# Voltage selection on a shared spin–orbit line

Several perpendicular magnetic cells sit on one heavy-metal line and receive the same current density $J$. A gate voltage $V$ across a cell's oxide lowers its switching threshold. Selected cells carry the voltage and must switch; unselected cells are held at zero voltage and must stay. The problems below find the voltage that makes this possible.

**Premises**

- Each free layer is a single macrospin of thickness $t$ with effective anisotropy $K_{\rm eff}>0$. Its areal anisotropy energy is $\kappa=K_{\rm eff}t$.
- The current exerts a damping-like torque and no other. No current flows through the oxide.
- Thermal activation is left out. A weak field along the line is taken to set the final state, and its effect on the threshold is dropped.
- $e>0$ is the elementary charge. Positive $V$ denotes the polarity that lowers the anisotropy.

## Problem 1: threshold of one cell

The line runs along $x$ and the film normal is $z$. The free layer absorbs angular momentum along $\hat\sigma=+\hat y$ at the rate $\tau=\hbar\vartheta J/(2e)$ per area, where $\vartheta>0$ is the charge-to-spin conversion efficiency. Find the current density $J_0$ above which the tilted stationary state that starts from $+z$ ceases to exist.

### Solution

Write $\mathbf m=(\sin\theta,0,\cos\theta)$. The areal energy is $u=\kappa\sin^2\theta$, and the anisotropy torque per area is

$$-\frac{du}{d\theta}\,\hat y=-\kappa\sin 2\theta\,\hat y .$$

The damping-like torque is $\tau\,\mathbf m\times(\hat\sigma\times\mathbf m)$. Since $\mathbf m\perp\hat\sigma$, it equals $\tau\hat y$ at every tilt in this plane. The damping torque vanishes in a stationary state, so the balance reads

$$\frac{\hbar\vartheta J}{2e}=\kappa\sin2\theta .$$

As $J$ grows from zero, $\theta$ grows from zero until $\sin2\theta$ reaches its maximum, 1, at $\theta=\pi/4$. Beyond that point the balance has no solution. Hence

$$J_0=\frac{2e\,\kappa}{\hbar\vartheta}.$$

The threshold is proportional to $\kappa$.

## Problem 2: what the gate voltage does

The oxide has thickness $t_{\rm ox}$. The areal anisotropy energy falls linearly with the oxide field $V/t_{\rm ox}$, with coefficient $\xi>0$. Find the relative reduction $v$ of the threshold.

### Solution

The areal energy under voltage is

$$\kappa(V)=\kappa-\frac{\xi V}{t_{\rm ox}} .$$

By Problem 1 the threshold scales with this energy, so $J_0(V)=J_0(1-v)$ with

$$v=\frac{\xi V}{t_{\rm ox}\,\kappa}=\frac{\xi V}{t_{\rm ox}K_{\rm eff}t}.$$

The unit of $\xi$ is J/(V m), which makes $\xi V/t_{\rm ox}$ an energy per area and $v$ a pure number. The cell stays perpendicular for $v<1$, the range used from here on.

## Problem 3: one current for both groups

Cells differ in their conversion efficiency, $\vartheta_i=\vartheta/(1+sz_i)$. Here $s$ is the relative spread of the threshold and $z_i$ is the cell's deviation in units of that spread. One current must write selected cells up to $z=+k$ and spare unselected cells down to $z=-q$, with $k,q>0$ and $qs<1$. Which $v$ is required?

### Solution

The efficiency stands in the denominator of $J_0$, so the deviation multiplies the threshold with or without voltage. In terms of $j=J/J_0$:

- The hardest selected cell has the threshold $(1-v)(1+ks)$, and $j$ must exceed it.
- The easiest unselected cell has the threshold $1-qs$, and $j$ must stay below it.

The allowed currents are therefore

$$(1-v)(1+ks)<j<1-qs .$$

The width of this window is

$$1-qs-(1-v)(1+ks)=(1+ks)\,v-(k+q)s .$$

It is positive if and only if

$$\boxed{\,v>v_{\min}=\frac{(k+q)\,s}{1+ks}\,}$$

The condition $qs<1$ gives $(k+q)s<1+ks$, so $v_{\min}<1$ and the requirement is compatible with a perpendicular cell. Inserting $v$ from Problem 2 gives the voltage

$$V_{\min}=\frac{t_{\rm ox}\,\kappa}{\xi}\,\frac{(k+q)s}{1+ks}.$$

## Problem 4: placing the current and counting errors

Now $v$ and $s$ are fixed. Choose $j$ so that the smaller of the two margins is as large as possible. Then find the probability that at least one of $N$ cells responds wrongly, if the $z_i$ are independent standard normal variables and the linear form $1+sz$ is used for all $z$.

### Solution

A current $j$ writes selected cells up to $k(j)$ and spares unselected cells down to $-q(j)$, where

$$k(j)=\frac1s\left(\frac{j}{1-v}-1\right),\qquad q(j)=\frac{1-j}{s}.$$

The first rises with $j$ and the second falls, so their minimum is largest where they are equal. Setting $k(j)=q(j)=n$ gives

$$j^*=\frac{2(1-v)}{2-v},\qquad n=\frac{v}{s(2-v)} .$$

A selected cell fails if $z>n$, and an unselected one fails if $z<-n$. Both events have the probability

$$Q(n)=\tfrac12\,{\rm erfc}\!\left(\frac{n}{\sqrt2}\right).$$

All $N$ cells respond correctly with probability $(1-Q)^N$, so

$$P_N=1-\bigl[1-Q(n)\bigr]^N .$$

At $j^*$ this probability does not depend on how many of the cells are selected.

## Problem 5: the same spread in the anisotropy

Let all cells share $\vartheta$, $\xi$ and $t_{\rm ox}$, and let the spread sit in the anisotropy instead: $\kappa_i=\kappa(1+sz_i)$. How do the results change?

### Solution

The voltage now subtracts the same energy from every cell. The thresholds in units of $J_0$ are $1+sz-v$ for selected cells and $1+sz$ for unselected ones. The window becomes

$$1+ks-v<j<1-qs ,$$

and it is open if and only if

$$v>(k+q)s .$$

This bound is larger than that of Problem 3 by the factor $1+ks$. The voltage there shrinks the absolute spread of the selected cells along with their mean; here the absolute spread stays the same. Equal margins now follow from $1+ns-v=1-ns$:

$$n=\frac{v}{2s},\qquad j^*=1-\frac v2 .$$

Because $2-v<2$, this margin is smaller than that of Problem 4 at equal $v$ and $s$. The origin of the spread must therefore be stated together with its size.

## Problem 6: eight CoFeB/MgO cells on a W line

A line carries 8 cells with $\xi$ = 50 fJ/(V m) and $s$ = 0.03. The required margins are $k$ = 4 and $q$ = 4, and the available gate voltage is 1 V. The model cell has an assumed oxide thickness of 1.5 nm, an assumed areal anisotropy energy $\kappa$ = 0.12 mJ/m² and an assumed efficiency $\vartheta$ = 0.3. Find the minimum voltage, the current window and the error probability.

### Solution

**Voltage.** With the spread in the efficiency, Problem 3 requires $v_{\min}$ = 0.214, which corresponds to $V_{\min}$ = 0.771 V. The available voltage gives $v$ = 0.278, so the window is open.

**Current.** Problem 1 gives $J_0$ = 1.22 × 10¹² A/m². At the available voltage the line current density must lie between 9.83 × 10¹¹ A/m² and 1.07 × 10¹² A/m².

**Errors.** The table places the current at $j^*$ for the available voltage and compares the two origins of the spread.

| Quantity | Spread in efficiency | Spread in anisotropy |
|---|---|---|
| Minimum $v$ | 0.214 | 0.240 |
| Minimum voltage (V) | 0.771 | 0.864 |
| Balanced current $j^*$ | 0.839 | 0.861 |
| Balanced margin $n$ | 5.38 | 4.63 |
| Error probability of the line | 3.04 × 10⁻⁷ | 1.47 × 10⁻⁵ |

The available voltage exceeds the minimum in both columns. The error probability is that of one write pulse on lines drawn at random from the assumed distribution. It counts cells whose fixed thresholds lie on the wrong side of the current, since thermal activation was left out.

**Check at the edge.** For $k=q$, inserting $v=v_{\min}$ into the balanced margin of Problem 4 gives $n=k$. As the voltage falls to $V_{\min}$, the margin thus falls to 4 and the error probability of the line rises to 2.53 × 10⁻⁴. The voltage above $V_{\min}$ is what buys the lower error probability in the table.

The error probability of the line falls ever more steeply on a logarithmic scale as the gate voltage rises, and at equal voltage it stays higher when the spread sits in the anisotropy. The curves give $P_N$ at the balanced current $j^*$ of each voltage, with $N$ = 8, $s$ = 0.03, $\xi$ = 50 fJ/(V m), $t_{\rm ox}$ = 1.5 nm and $\kappa$ = 0.12 mJ/m² held fixed. They cross the horizontal line, where the margin equals the required 4, at their minimum voltages of 0.771 V for the efficiency and 0.864 V for the anisotropy.

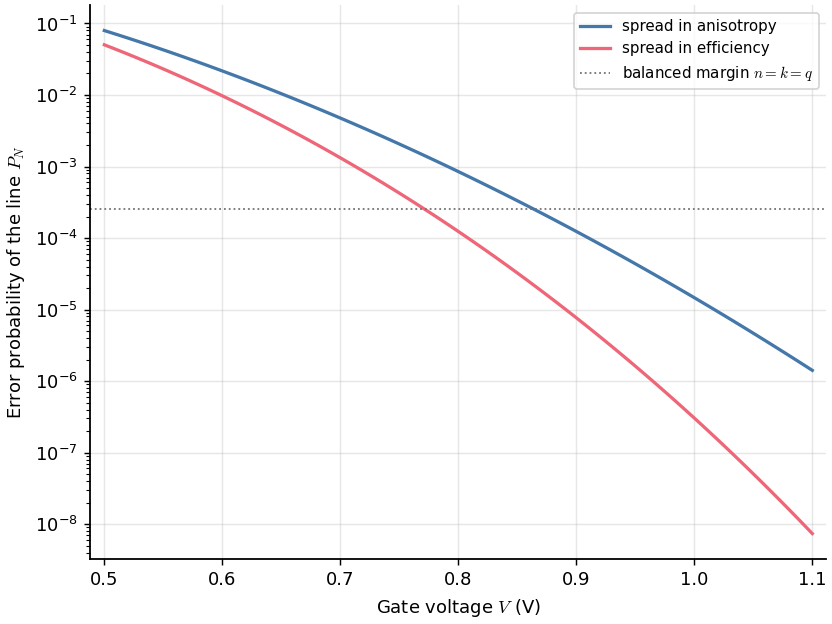

These values belong to the model cell with its assumed $t_{\rm ox}$, $\kappa$ and $\vartheta$. The minimum voltage scales with the product $t_{\rm ox}\kappa$ and is independent of $\vartheta$, while the current densities scale with $\kappa/\vartheta$ at fixed $v$.